SnO₂:Sb with Sn vacancies: how the electron density follows the oxygen pressure

I want the electron density n of donor-doped SnO₂ when quadruply charged Sn vacancies balance the donors. I keep the cation valence z general, with vacancy charge −z, because the pressure exponent then turns out not to contain z. The claim I derive twice is

n = [D/(zK)]^(1/z) P^(−1/4).

Conventions

The host is an oxide MO_(z/2) whose cation M has valence z. For SnO₂, z = 4. A cation vacancy V carries the charge −z relative to the perfect lattice, in units of the elementary charge. D is the density of donors, each singly ionised; here they are Sb atoms on Sn sites. P = pO₂/p° is the oxygen pressure divided by the standard pressure p° = 10⁵ Pa, so P is a pure number. Square brackets around a species mean its number density. T and D are held fixed while P varies, and oxygen is an ideal gas.

The charge balance contains donors, vacancies and electrons:

n + z[V] = D.

Holes and other charged defects are left out. By vacancy compensation I mean the limit n ≪ D, in which [V] = D/z.

Route 1: mass action and charge balance

A vacancy can form while the crystal grows by one formula unit of its own oxide. Oxygen from the gas takes up electrons, new anion sites are filled, and the matching new cation site stays empty:

(z/4) O₂ + z e⁻ → V(z−) + (z/2) O(lattice).

Both sides hold z/2 oxygen atoms and the charge −z. The reaction adds one cation site and z/2 anion sites, which is the site ratio of MO_(z/2). A lattice oxygen is part of the host, so its activity is constant. With electrons and vacancies ideal, the law of mass action gives

K = [V]/(n^z P^(z/4)).

K depends on T and, through the number of available cation sites, on D. Both are fixed.

I put [V] = D/z into this and solve for the electrons:

n^z = D/(zK) · P^(−z/4).

The z-th root divides the pressure exponent −z/4 by z:

n = [D/(zK)]^(1/z) P^(−1/4).

For SnO₂:Sb this is n = [D/(zK)]^(1/4) P^(−1/4) with z = 4.

I also want to know what the dropped n does to the exponent. Differentiating the full charge balance at fixed D gives

n d ln n + z[V] d ln[V] = 0,

and mass action gives

d ln[V] = z d ln n + (z/4) d ln P.

Eliminating d ln[V],

d ln n/d ln P = −(1/4) / (1 + n/(z²[V])).

The slope tends to −1/4 as n/(z²[V]) → 0, and at finite n its magnitude is smaller than 1/4.

The calculation also shows where z went. The oxygen count per vacancy is set by the valence z, while the electron count is set by the vacancy charge. Suppose the vacancies all carried the charge −q instead, with q different from z. The reaction would then consume z/4 molecules of O₂ and q electrons, and the same steps would give n ∝ P^(−z/(4q)). For Sn vacancies of charge −3 the exponent would be −1/3. The value −1/4 follows from q = z.

The oxygen pressure is varied here at fixed T and D, and the electron density in the limit of vacancy compensation is divided by its value at p°, for z = 4 and vacancy charges −4 and −3. Both curves are straight lines on logarithmic axes, and the smaller vacancy charge gives the steeper one. At 10 Pa the density has risen by a factor of 10 for charge −4 and 21.5 for charge −3.

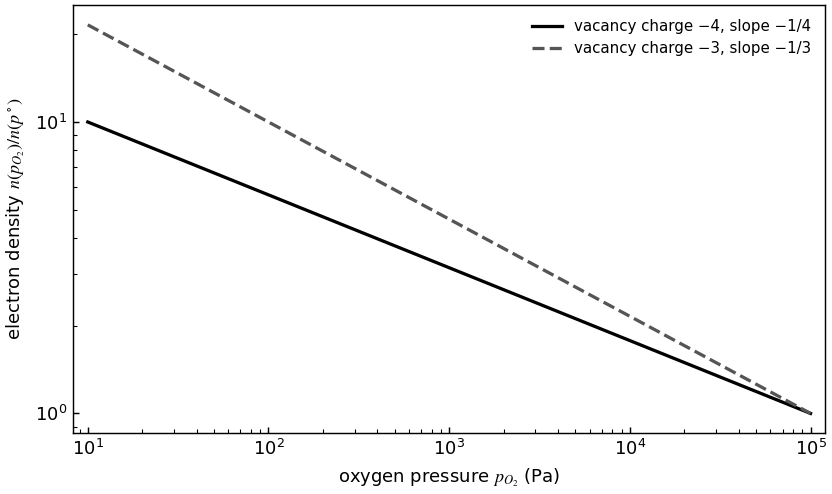

Route 2: statistics of one cation site and the Fermi level

Now I use no reaction constant. I ask what Fermi level E_F makes a cation site empty often enough to balance the donors, and then I count electrons in the band.

Let N_s be the density of cation sites not taken by Sb. Each such site is either filled, with statistical weight 1, or vacant, with weight w = exp(−W/k_BT). W is the free energy needed to send the neutral atom M to its reservoir and to take z electrons from the Fermi level:

W = f + μ_M − zE_F.

Here f is the free-energy difference between the crystal with one charged vacancy and the crystal without it, leaving out the choice of site. Equilibrium with the oxide fixes the metal's chemical potential through that of the gas:

μ_M = μ_oxide − (z/4) μ_O₂, with μ_O₂ = μ° + k_BT ln P.

I measure the Fermi level from the conduction band edge E_c, with η = (E_F − E_c)/k_BT, and collect the constants in

ΔG = f + μ_oxide − (z/4) μ° − zE_c.

Then

w = exp(−ΔG/k_BT) · e^(zη) · P^(z/4).

The partition function of the site is 1 + w, so the vacant fraction is

θ = d ln(1 + w)/d ln w = w/(1 + w).

Vacancy compensation demands zN_sθ = D. This fixes θ = D/(zN_s), and hence w = θ/(1 − θ), at a value that does not depend on P. If P changes, e^(zη) P^(z/4) must therefore stay constant, so

e^η = [w exp(ΔG/k_BT)]^(1/z) P^(−1/4).

In terms of energy, the Fermi level moves by −(k_BT/4) ln P relative to its position at P = 1.

It remains to turn η into a density. For a parabolic band of effective mass m, with spin included, the density of states at energy E above the edge is (1/2π²)(2m/ħ²)^(3/2) √E. With Boltzmann occupation and t = E/k_BT,

n = (1/2π²)(2mk_BT/ħ²)^(3/2) e^η ∫₀^∞ √t e^(−t) dt = N_c e^η,

N_c = 2[mk_BT/(2πħ²)]^(3/2),

because the integral equals √π/2. Hence

n = N_c [θ/(1 − θ) · exp(ΔG/k_BT)]^(1/z) P^(−1/4).

For dilute vacancies, θ ≪ 1, I replace θ/(1 − θ) by D/(zN_s):

n = N_c [D exp(ΔG/k_BT)/(zN_s)]^(1/z) P^(−1/4).

To compare prefactors, I form [V]/(n^z P^(z/4)) from this model in the dilute limit, where [V] = N_s w. The result is

K = N_s exp(−ΔG/k_BT)/N_c^z.

With this K the last expression for n is the formula of route 1, prefactor included. Without the dilute step, n is larger by the factor (1 − θ)^(−1/z), which does not contain P. Site exclusion thus changes the prefactor and leaves the exponent alone.

Numbers for a model of SnO₂:Sb

I take T = 1300 K and D = 10²⁰ cm⁻³. The rutile cell holds two Sn sites. With the compiled room-temperature lattice constants a = 4.73735 Å and c = 3.1864 Å (Hiroi 2015), the Sn site density is 2.80 × 10²² cm⁻³, which the model also uses at T. I subtract D to get N_s. Two parameters are assumed: an effective mass of 0.3 electron masses and ΔG = −0.8 eV. The densities below are therefore results of the model.

They give N_c = 3.72 × 10¹⁹ cm⁻³ and K = 1.84 × 10⁻⁵³ cm⁹. The law then yields:

pO₂ = 10⁵ Pa: n = 1.08 × 10¹⁸ cm⁻³
pO₂ = 10³ Pa: n = 3.41 × 10¹⁸ cm⁻³

Lowering the pressure by a factor of 100 raises n by a factor of 3.16, and the Fermi level rises by 129 meV.

To check the dropped n, I write n = x n_law, where n_law is the value from the law. The full charge balance becomes

(n_law/D) x + x⁴ = 1.

Its positive root is x = 0.9973 at the higher pressure and x = 0.9914 at the lower one. At the higher pressure the local slope from route 1 is −0.2493.

Boltzmann occupation can be checked too. With y = e^(η−t), the Fermi function is y/(1 + y), which is at least y(1 − y), and y ≤ e^η. Boltzmann counting therefore overestimates n at given η by a fraction smaller than e^η. At the lower pressure e^η = 0.0918, which is below one tenth.

What each route assumes

Both routes assume fixed T and D, fully ionised donors, vacancies that all carry the charge −z, equilibrium with the oxide MO_(z/2) and an ideal oxygen gas. Both leave holes and other charged defects out of the balance, and both use n ≪ D for the final law.

Route 1 assumes in addition that the activities of electrons and vacancies are proportional to their densities. It needs no band shape, no effective mass and no site count; these are contained in K.

Route 2 assumes independent cation sites with two states each, so vacancies neither bind to Sb nor interact with one another. It also assumes a parabolic band with Boltzmann occupation. Dilute vacancies are needed for the prefactor written with K, but not for the exponent. In return, the route expresses K through ΔG, N_s and N_c.